# Ordered dots on a binary target: the determinant and the trace

The determinant of a two-field stability problem detects a growth rate that passes through zero. The trace detects a pair of rates that cross into growth while the mode oscillates. The attempt in comments 6 to 9 checks the determinant and omits the trace, and **its conclusion is wrong**.

## Beside the equations

**1. What the variables are.** A binary target is eroded by ions at normal incidence. Let $H(\mathbf X,T)$ be the height above the steadily receding mean plane, counted positive toward the ion source, at lateral position $\mathbf X$ and time $T$. Let $\phi(\mathbf X,T)$ be the deviation of the surface fraction of one species from its steady value. The premise is a linear model with constant coefficients, isotropic in the plane, on an unbounded surface:

$$
\begin{aligned}
\partial_T H&=A\phi-S\nabla_X^2H-K\nabla_X^4H,\\
\partial_T\phi&=-R\phi+G\nabla_X^2H+D\nabla_X^2\phi .
\end{aligned}\tag{1}
$$

The coefficient $S>0$ describes curvature-dependent erosion, which deepens troughs, and $K>0$ describes smoothing. The composition relaxes at the rate $R>0$ and spreads sideways with the diffusivity $D>0$. The fields are coupled by $A$, the change of surface velocity with composition, and by $G$, the response of composition to curvature. Naming the other species reverses $\phi$, $A$ and $G$ together. We choose the species that makes $A>0$, so that an excess of it slows the recession.

**2. Why three parameters remain.** Take $\ell=\sqrt{K/S}$ as the unit of length and $t_0=K/S^2$ as the unit of time. Put $\mathbf X=\ell\mathbf x$, $T=t_0t$, $H=\ell u$ and $\phi=\ell w/(At_0)$. All three coefficients of the height equation then have unit magnitude:

$$
u_t=w-\nabla^2u-\nabla^4u,\qquad w_t=-aw+b\nabla^2u+c\nabla^2w,\tag{2}
$$

$$
a=\frac{RK}{S^2},\qquad b=\frac{AGK}{S^3},\qquad c=\frac DS .
$$

Both $a$ and $c$ are positive. The coupling $b$ contains the product $AG$ and is therefore independent of the choice of species.

**3. Where the matrix comes from.** Insert $u=\hat u(t)\cos\mathbf k\cdot\mathbf x$ and $w=\hat w(t)\cos\mathbf k\cdot\mathbf x$, and write $q=k^2$. Each Laplacian becomes a factor $-q$, so

$$
\frac{d}{dt}\begin{pmatrix}\hat u\\ \hat w\end{pmatrix}=M\begin{pmatrix}\hat u\\ \hat w\end{pmatrix},\qquad
M=\begin{pmatrix}m&1\\-bq&-n\end{pmatrix},\tag{3}
$$

with $m=q-q^2$ and $n=a+cq$. Without coupling, $m$ is the growth rate of the height and $n$ is the decay rate of the composition. With coupling, the growth rates $\sigma$ are the eigenvalues of $M$, in the convention $e^{\sigma t}$. The physical wavelength is $\lambda=2\pi\ell/\sqrt q$.

At $q=0$ the eigenvalues are $0$ and $-a$, and the zero belongs to a rigid shift of the surface. The flat surface is called stable when every mode with $q>0$ decays.

**4. What "threshold for ordered dots" means.** Three cosines of equal positive amplitude, with wavevectors of length $k$ at mutual angles of $2\pi/3$ and a common crest at the origin, add up to a hexagonal array of dots. Neighbouring dots are $2\lambda/\sqrt3$ apart. Since $M$ depends on $\mathbf k$ through $q$ alone, (2) gives this array and a single ripple the same growth rate: it selects a length and leaves the arrangement open.

The threshold for ordered dots is defined here as the value of $b$ at which a real growth rate passes through zero on one ring of nonzero radius in the $\mathbf k$ plane, while all other modes with $q>0$ decay. The statement to be established is that, for $a>0$, $c>1$ and $c>a$, this happens at $b=(a+c)^2/(4c)$.

**5. The setting.** GaAs under Ar⁺ ions of 1 keV at normal incidence is represented by the model (1). The six coefficients below are assumed. Every number derived from them belongs to the model and is not a property of GaAs.

| Coefficient | Assumed value |
|---|---|
| $S$ | 1 nm²/s |
| $K$ | 4 nm⁴/s |
| $R$ | 0.01 s⁻¹ |
| $D$ | 0.25 nm²/s |
| $A$ | 0.1 nm/s |
| $G$ | 0.5 nm/s |

They give $\ell=$ 2 nm, $t_0=$ 4 s, $a=$ 0.0400, $b=$ 0.200 and $c=$ 0.250. In this model $c>a$ holds and $c>1$ does not.

## A wrong attempt

**6. The determinant (a correct step).** From (3),

$$
\Delta(q)=\det M=bq-mn=q\,\bigl[b-(1-q)(a+cq)\bigr].
$$

The bracket equals $b-a-(c-a)q+cq^2$. Completing the square gives

$$
\Delta(q)=q\,\bigl[b-b_T+c\,(q-q_T)^2\bigr],\qquad
b_T=\frac{(a+c)^2}{4c},\qquad q_T=\frac{c-a}{2c}.\tag{4}
$$

For $c>a$ the minimum of the bracket lies at a positive $q_T$.

**7. The criterion (the wrong step).** The attempt argues as follows.

> At very short wavelengths both rates are negative and $\Delta>0$. A mode turns from decay to growth when one of its rates passes through zero, and there the product of the rates, $\Delta$, vanishes. Hence:
>
> **(W)** A mode decays wherever $\Delta>0$ and grows wherever $\Delta<0$.

**8. The conclusion (wrong).**

> By (4), $\Delta>0$ for all $q>0$ when $b>b_T$, so the flat surface is then stable. When $b$ falls through $b_T$, the ring $q=q_T$ is the first to grow. No step has used $c>1$, so that condition can be dropped: $b_T$ is the threshold for ordered dots for all $c>a>0$.

**9. The prediction for the setting (wrong).**

> The model has $b_T=$ 0.0841 and $q_T=$ 0.420. Dots set in when $G$ falls below $G_T=b_TS^3/(AK)=$ 0.210 nm/s, with a wavelength of 19.4 nm. The assumed $G$ is 2.38 times this value, so every ripple dies out and the target stays flat.

## The symptom

**10. A ripple that should die out grows and changes sign.** Keep the coefficients of comment 5 and start a ripple with $q=q_T$ on a surface of uniform composition, $\hat w(0)=0$. By (3), the ratio $\hat u(t)/\hat u(0)$ is the upper left entry of the matrix exponential $e^{Mt}$, which comment 15 gives in closed form. This evaluation uses no stability criterion.

| Time $T$ (s) | $\hat u(t)/\hat u(0)$ |
|---|---|
| 0 | 1 |
| 60 | −2.25 |
| 120 | 4.99 |
| 180 | −11.0 |
| 240 | 23.9 |

The determinant of this mode is positive, $\Delta=$ 0.0487. Yet crests and troughs exchange places from one entry to the next, and the amplitude rises each time. A sum of two real exponentials has at most one zero, so the repeated changes of sign show that the rates are complex. The argument of comment 7 made no provision for complex rates.

**11. The supposed threshold already has a growing mode.** At $b=b_T$ and $q=q_T$ the determinant vanishes, which means $bq=mn$. Direct multiplication then gives

$$
M\begin{pmatrix}1\\-m\end{pmatrix}=0,\qquad
M\begin{pmatrix}1\\-n\end{pmatrix}=(m-n)\begin{pmatrix}1\\-n\end{pmatrix}.\tag{5}
$$

A threshold requires the second rate, $m-n$, to be negative. In the model $m=$ 0.244 and $n=$ 0.145, so $m-n=$ 0.0986, which is positive. The rate that passes through zero at $b_T$ is the smaller of the two. The attempt has located the point at which, as $b$ rises through $b_T$, a mode that is already growing acquires a second growing solution.

## The faulty line

**12. Half of (W) is false.** The rates solve

$$
\sigma^2-\tau\sigma+\Delta=0,\qquad
\sigma_\pm=\frac\tau2\pm\sqrt{\frac{\tau^2}{4}-\Delta},\tag{6}
$$

where the trace is

$$
\tau(q)=m-n=-a-(c-1)\,q-q^2 .\tag{7}
$$

If $\Delta<0$, the roots are real and of opposite sign, so the mode grows. That half of (W) is true. If $\Delta>0$, the roots are either real and of the same sign, or complex conjugates with real part $\tau/2$. In both cases their real parts have the sign of $\tau$, about which the determinant says nothing. The line that must replace (W) is

$$
\text{both solutions decay}\iff \Delta>0\ \text{ and }\ \tau<0.\tag{8}
$$

The argument of comment 7 confused the vanishing of a rate with the vanishing of its real part. A pair can cross into growth at $\sigma=\pm i\sqrt\Delta$, where $\tau=0$ and the determinant stays positive.

**13. What the determinant alone describes.** Suppose the composition followed the height without delay. Setting $d\hat w/dt=0$ in (3) gives $\hat w=-bq\,\hat u/n$, and then

$$
\frac{d\hat u}{dt}=\Bigl(m-\frac{bq}{n}\Bigr)\hat u=-\frac{\Delta}{n}\,\hat u .
$$

Since $n>0$, rule (W) is the correct criterion for this reduced equation. Using (W) for (3) thus amounts to discarding the delay of the composition, and with it one of the two rates.

**14. What the delay adds.** Eliminate the composition without that assumption by inserting $\hat w=\hat u'-m\hat u$ into the second row of (3), where a prime means $d/dt$. The result is

$$
\hat u''-\tau\hat u'+\Delta\,\hat u=0,\qquad
\frac{d}{dt}\bigl(\hat u'^2+\Delta\,\hat u^2\bigr)=2\tau\,\hat u'^2 .
$$

For $\Delta>0$ the quantity in parentheses is a positive measure of the disturbance. For $\Delta>\tau^2/4$ the rates (6) are complex, so the height swings back and forth through zero, and the trace decides whether successive swings shrink or grow. They grow when $m>n$, that is, when the uncoupled height grows faster than the uncoupled composition relaxes.

**15. The oscillating solution.** Let $\omega^2=\Delta-\tau^2/4>0$, and let $\mathbb 1$ be the unit matrix. The traceless matrix $N=M-\tfrac12\tau\mathbb 1$ satisfies $N^2=-\omega^2\mathbb 1$, so the exponential series sums to

$$
e^{Mt}=e^{\tau t/2}\Bigl(\mathbb 1\cos\omega t+N\,\frac{\sin\omega t}{\omega}\Bigr).\tag{9}
$$

Its upper left entry, $e^{\tau t/2}[\cos\omega t+(m-\tau/2)\,\omega^{-1}\sin\omega t]$, gives the table in comment 10. After half a period, $t=\pi/\omega$, any initial disturbance of this wavenumber has been multiplied by $-e^{\pi\tau/(2\omega)}$. For $\tau>0$ the growth therefore repeats in every half period and is no transient.

## The mended derivation

**16. The trace first: this is where $c>1$ enters.** For $a>0$ and $c>1$, each of the three terms of (7) is negative at every $q>0$. Complex rates then have a negative real part, and by (8) the sign of $\Delta$ decides between growth and decay. The condition $c>1$ was absent from the attempt because it belongs to the step that the attempt left out.

**17. Then the determinant: the band.** By (4), $\Delta<0$ requires $b<b_T$. For positive $q$ it then holds between the roots

$$
q_\pm=q_T\pm\sqrt{\frac{b_T-b}{c}},\qquad
q_++q_-=\frac{c-a}{c},\qquad q_+q_-=\frac{b-a}{c}.\tag{10}
$$

Two real roots are both positive if and only if their sum and their product are positive. The sum requires $c>a$, and the product requires $b>a$. A band of growing modes that is separated from $k=0$ therefore exists for $c>a$ and $a<b<b_T$. This interval of $b$ is not empty, because $b_T-a=(c-a)^2/(4c)>0$. Inside the band the rates are real, so the growing solution does not oscillate.

**18. Why the lower limit is $b=a$.** As $q\to0$, one rate tends to $-a$. The product of the rates is $\Delta=(b-a)q+O(q^2)$, so the other is

$$
\sigma_+=\Bigl(1-\frac ba\Bigr)q+O(q^2).
$$

The first term is the curvature-dependent erosion. The second comes from the composition: on a crest $\nabla^2u<0$, so a positive $b$ drives $w$ negative, and a negative $w$ lowers the crest. For $b>a$ this response wins at long wavelengths and detaches the band from $k=0$.

**19. What happens at the upper limit.** As $b$ rises to $b_T$, the band (10) closes on $q_T$. There $\sigma_+=0$ and $\sigma_-=\tau(q_T)<0$. Count $(q-q_T)^2$ as being of the same order as $b_T-b$. To leading order, $\sigma_+=\Delta/\sigma_-$ becomes

$$
\sigma_+\simeq\frac{q_T}{|\tau(q_T)|}\,\bigl[b_T-b-c\,(q-q_T)^2\bigr].
$$

The neutral mode is the first vector in (5), with $\hat w/\hat u=-q_T(1-q_T)=-(c^2-a^2)/(4c^2)$. This ratio is negative, so at threshold the crests are depleted in the species that slows the recession.

**20. The result.** For the linear equations (2) with $a>0$, $c>1$ and $c>a$, a finite band of wavenumbers excluding zero is unstable when

$$
\boxed{\,a<b<\frac{(a+c)^2}{4c}\,},\qquad\text{and at the upper limit}\qquad
\boxed{\,k^2=\frac{c-a}{2c}\,}.
$$

Above the upper limit the flat surface is stable. For $b\le a$ the growing band extends down to $k=0$. In the coefficients of (1), the premises read $D>S$ and $DS>RK$, and the interval reads

$$
RS<AG<\frac{(RK+DS)^2}{4DK}.
$$

**21. How far $c>1$ can be relaxed.** The trace (7) can be rewritten as

$$
\tau=-\bigl(q-\sqrt a\bigr)^2-\bigl(c-1+2\sqrt a\bigr)\,q .
$$

If $c>1-2\sqrt a$, it is negative for all $q>0$. Otherwise it is zero or positive at $q=\sqrt a$. The result of comment 20 therefore holds under the weaker premises

$$
c>a\qquad\text{and}\qquad c>1-2\sqrt a,\tag{11}
$$

and neither can be dropped. The attempt misses growing modes in the region $a<c<1-2\sqrt a$. That region exists when $a+2\sqrt a<1$, which is $a<3-2\sqrt2$.

**22. What replaces the threshold in that region.** For $c<1-2\sqrt a$ the trace is positive between

$$
q_{1,2}=\frac{1-c\mp\sqrt{(1-c)^2-4a}}{2},\tag{12}
$$

and it has its maximum at

$$
q_H=\frac{1-c}{2},\qquad \tau_H=\frac{(1-c)^2}{4}-a .\tag{13}
$$

None of these expressions contains $b$, which stands off the diagonal of $M$. Since the two rates add up to $\tau$, at least one has a real part of $\tau/2$ or more. No value of the coupling makes the flat surface stable.

For $b\ge b_T$ the determinant is nowhere negative, so the growing modes are those with $q_1<q<q_2$. Within this band (4) gives $\Delta\ge q_1(b-b_T)$. The inequality

$$
q_1\,(b-b_T)>\tau_H^2/4\tag{14}
$$

is thus sufficient for the whole band to oscillate. When it holds, the fastest mode is $q_H$ and its envelope grows at the rate $\tau_H/2$.

## The size of the error

**23. The model lies in the missed region.** With the assumed coefficients, $1-2\sqrt a=$ 0.600, which exceeds $c=$ 0.250. Equations (12) and (13) give $q_1=$ 0.0578, $q_2=$ 0.692, $q_H=$ 0.375 and $\tau_H=$ 0.101. The left side of (14) is 0.00670 and the right side is 0.00253, so every growing mode oscillates. The fastest has the scaled angular frequency $\omega=$ 0.203. Its envelope grows by a factor $e$ in the time $2t_0/\tau_H$, and its period is $2\pi t_0/\omega$.

The squared wavenumber $q$ is varied in the plot, which shows the real parts of the rates (6) for the assumed $G=$ 0.5 nm/s and for $G_T=$ 0.210 nm/s, with the other five coefficients of comment 5 held fixed. Where the rates are complex, the curves coincide at $\tau/(2t_0)$, and for both couplings the whole band between $q_1=$ 0.0578 and $q_2=$ 0.692 grows. At the supposed threshold $G_T$ the rates are real around $q_T=$ 0.420, and it is the smaller one that touches zero there, while the larger is 0.0246 s⁻¹.

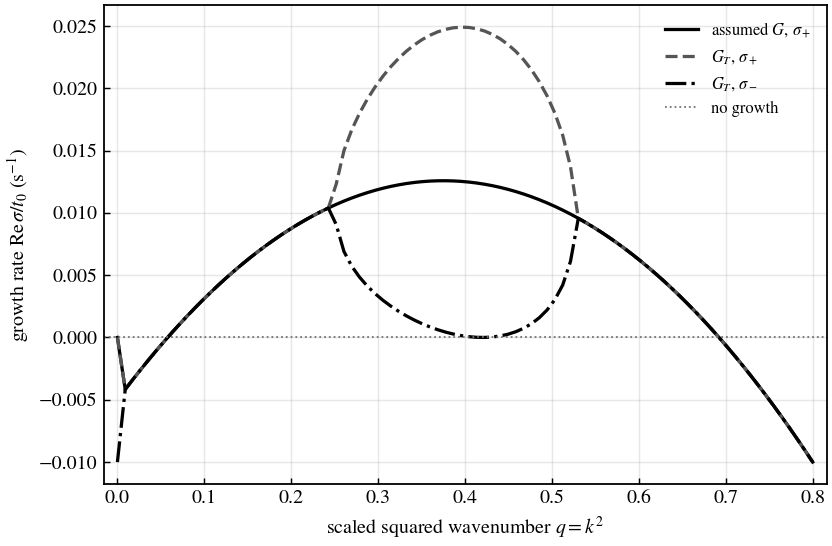

| Quantity in the model | Attempt (wrong) | Mended |
|---|---|---|
| $G$ above which the flat surface is stable | 0.210 nm/s | no such value |
| Growing wavelengths at the assumed $G$ | none | 15.1 to 52.3 nm |
| Fastest-growing wavelength | none | 20.5 nm |
| Its $e$-folding time | no growth | 79.5 s |
| Its period | not predicted | 124 s |
| Larger rate at $q_T$ when $G=G_T$ | 0 | 0.0246 s⁻¹ |

The error is one of sign: a surface declared stable is unstable. The fastest mode reverses and grows by a factor of 2.18 in each half period. Over an exposure of 300 s its envelope grows by a factor of 43.5 according to the linear equations. Raising $G$ further increases the frequency and leaves this factor unchanged.

The selection of a single length is lost as well. At $G=G_T$ the attempt predicts one neutral wavelength, 19.4 nm, with all others decaying. In fact the whole band (12) grows there, and its longest and shortest wavelengths differ by a factor of 3.46.

**24. Which change restores the threshold.** The trace condition in (11) reads $D>S-2\sqrt{RK}$, which in the model is $D>$ 0.600 nm²/s. Take instead an assumed $D=$ 2 nm²/s and keep the other five coefficients. Then $c=$ 2, and all premises of comment 20 hold.

The threshold is now $b_T=$ 0.520, or $G_T=$ 1.30 nm/s. The neutral ring has $k^2=$ 0.490, which corresponds to a wavelength of 18.0 nm and a dot spacing of 20.7 nm. The assumed $G$ lies between $RS/A=$ 0.100 nm/s and this threshold, so by (10) the wavelengths from 13.3 to 41.9 nm grow without oscillation. With this diffusivity the determinant gives the correct band, because the trace is negative at every wavenumber.